# Space-charge flow of field-emitted ions: limits and scaling

## Premises and relation

Steady, planar, collisionless, nonrelativistic flow of one ion species with mass $M$ and charge $qe$. Ions start at rest at $x=0$; the self-magnetic force is omitted. $\phi(x)\ge 0$ is the potential drop from the emitter, $E=d\phi/dx\ge 0$, $\phi(d)=V$. $E_0$ and $E_d$ are the fields at emitter and exit.

Energy gives $v=\sqrt{2qe\phi/M}$, continuity gives $\rho=J/v$, and Poisson's equation becomes

$$\phi''=\beta\phi^{-1/2},\qquad \beta=\frac{J}{\epsilon_0}\sqrt{\frac{M}{2qe}}.$$

Multiply by $2\phi'$ and integrate:

$$E^2=E_0^2+4\beta\phi^{1/2}.$$

Hence $d\phi=(E^2-E_0^2)\,E\,dE/(4\beta^2)$. With $dx=d\phi/E$,

$$d=\int_{E_0}^{E_d}\frac{E^2-E_0^2}{4\beta^2}\,dE=\frac{(E_d-E_0)^2(E_d+2E_0)}{12\beta^2}.$$

## Dimensional analysis

$V,d,E_0,\beta$ are built from two independent dimensions, voltage and length. Two groups remain, plus one for the exit field:

$$y=\frac{E_0d}{V},\qquad k=\frac{\beta d^2}{V^{3/2}},\qquad z=\frac{E_dd}{V}.$$

The two relations read $k=(z^2-y^2)/4$ and $(z-y)^2(z+2y)=12k^2$. For $k>0$, eliminate $k$ and divide by $(z-y)^2$:

$$4(z+2y)=3(z+y)^2.$$

The root with $z+y>0$, written with $u=\sqrt{1+3y}$, is

$$z=\frac{(3-u)(1+u)}{3},\qquad k=\frac{2+3u-u^3}{9}=\frac{(1+u)^2(2-u)}{9}.$$

Since $dk/du=(1-u^2)/3\le 0$, $k$ falls from $4/9$ at $y=0$ to $0$ at $y=1$. The current is

$$J=\epsilon_0\sqrt{\frac{2qe}{M}}\,\frac{V^{3/2}}{d^2}\,k(y),$$

and $k=4/9$ gives the Child–Langmuir current $J_C$.

## Regimes

**Surface field, at fixed $V,d$.** Expand $k$ about each end:

- $y\to0$: $k=\frac49-\frac34y^2+\frac34y^3+\dots$ The linear term vanishes because $dk/du=0$ at $u=1$.
- $\eta=1-y\to0$: $k=\frac34\eta-\frac{15}{64}\eta^2+\dots$

**Current, at fixed $V,d$.** Invert these series:

- $J\to0$: $y=1-\frac43k-\frac59k^2+\dots$ and $z=1+\frac23k+\dots$ Space charge lowers the emitter field and raises the exit field.
- $J\to J_C$: $y=s+\frac12s^2+\dots$, with $s^2=\frac{16}{27}(1-J/J_C)$. The surface field closes as a square root.

**Voltage, at fixed $E_0,d$.** Positive current needs $V>V_t=E_0d$. Put $\delta=V/V_t-1$:

- $\delta\to0$: $\beta=\dfrac34\,\dfrac{V_t^{3/2}}{d^2}\,\delta\left(1+\frac{3}{16}\delta+\dots\right)$.
- $V\gg V_t$: $\beta=\dfrac49\,\dfrac{V^{3/2}}{d^2}-\dfrac34\,\dfrac{E_0^2}{V^{1/2}}+\dots$

**Gap, at fixed $E_0,V$.** Positive current needs $d<V/E_0$. Now $\eta=1-E_0d/V$:

- $\eta\to0$: $\beta=\dfrac34\,\dfrac{E_0^2}{V^{1/2}}\,\eta\left(1+\frac{27}{16}\eta+\dots\right)$.
- $d\to0$: the high-voltage form applies again. $J$ grows as $d^{-2}$, and its leading correction is independent of $d$.

**Mass and charge, at fixed $V,d,E_0$.** $J\propto\sqrt{q/M}$ throughout, so neither produces a crossover.

## Crossovers

*Half current.* $k=2/9$ requires $3u=u^3$, so $u=\sqrt3$ and $y=2/3$. Thus $J=J_C/2$ at

$$V=\tfrac32E_0d\quad\text{or}\quad d=\frac23\,\frac{V}{E_0}.$$

*Equal field terms.* $E_0^2=4\beta V^{1/2}$ means $z=\sqrt2\,y$. The quadratic relation then gives

$$y=\frac43\,(2-\sqrt2)=0.781,\qquad \frac{J}{J_C}=(2-\sqrt2)^2=0.343.$$

The two criteria mark different points of one continuous transition.

## Numbers: Bi⁺ in a model gap

Take $q=1$, $M=208.98$ amu, an assumed gap $d=200$ nm and an assumed surface field $E_0=10$ V/nm, held fixed as $V$ changes. These are results of the model. The threshold voltage is $V_t=2000$ V.

"Threshold" is the two-term form in $\delta$; "high-$V$" is the two-term form for $V\gg V_t$. Current densities are in A/cm².

| $V$ (V) | $y$ | $J/J_C$ | $J$, full relation | Threshold | High-$V$ | $E_d$ (V/nm) |
|---|---|---|---|---|---|---|
| 2100 | 0.952 | 0.0792 | 7.20 × 10⁴ | 7.20 × 10⁴ | — | 10.7 |
| 3000 | 0.667 | 0.500 | 7.77 × 10⁵ | 7.80 × 10⁵ | 3.88 × 10⁵ | 17.3 |
| 12000 | 0.167 | 0.959 | 1.19 × 10⁷ | — | 1.18 × 10⁷ | 79.0 |

The middle row sits at the half-current crossover. There the threshold form lies closer to the full relation than the high-$V$ form does.

The plot below shows the full relation and both two-term forms, each divided by $J_C$ at the same voltage, for fixed $E_0=10$ V/nm and $d=200$ nm. The threshold form follows the full relation at low voltage but eventually rises above $J_C$. The high-$V$ form is negative near threshold and approaches the full relation from below as $V$ grows.

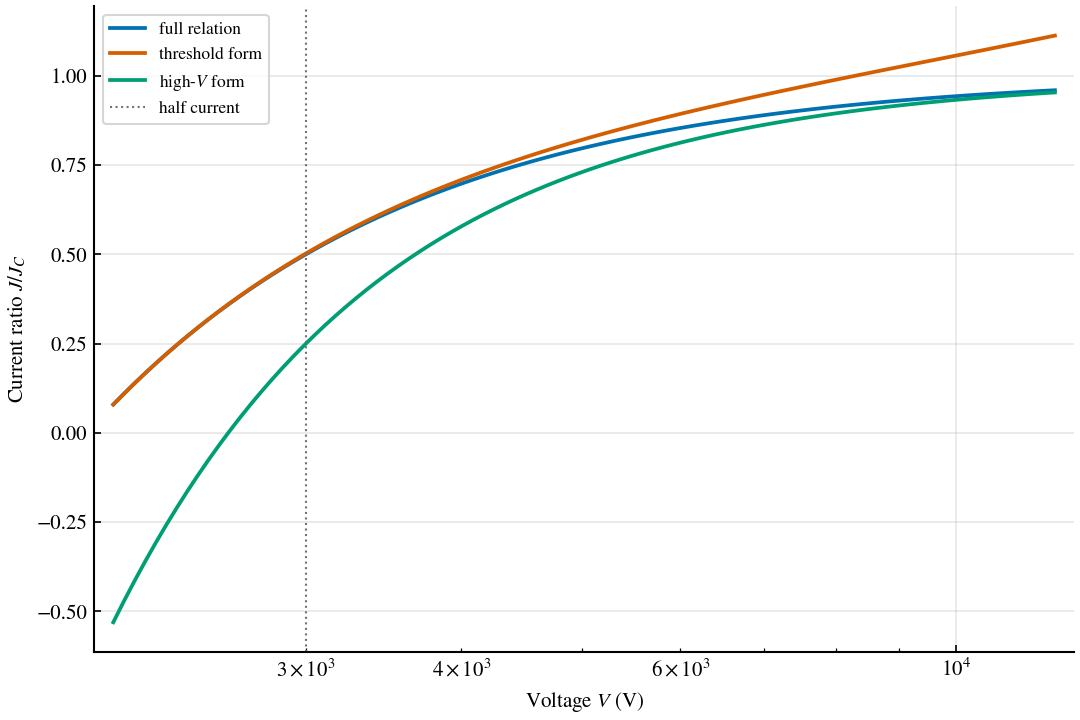

Gauss's law gives the charge per area in the gap, $J\tau=\epsilon_0(E_d-E_0)$, where $\tau$ is the transit time. In the middle row $\tau=8.35$ ps.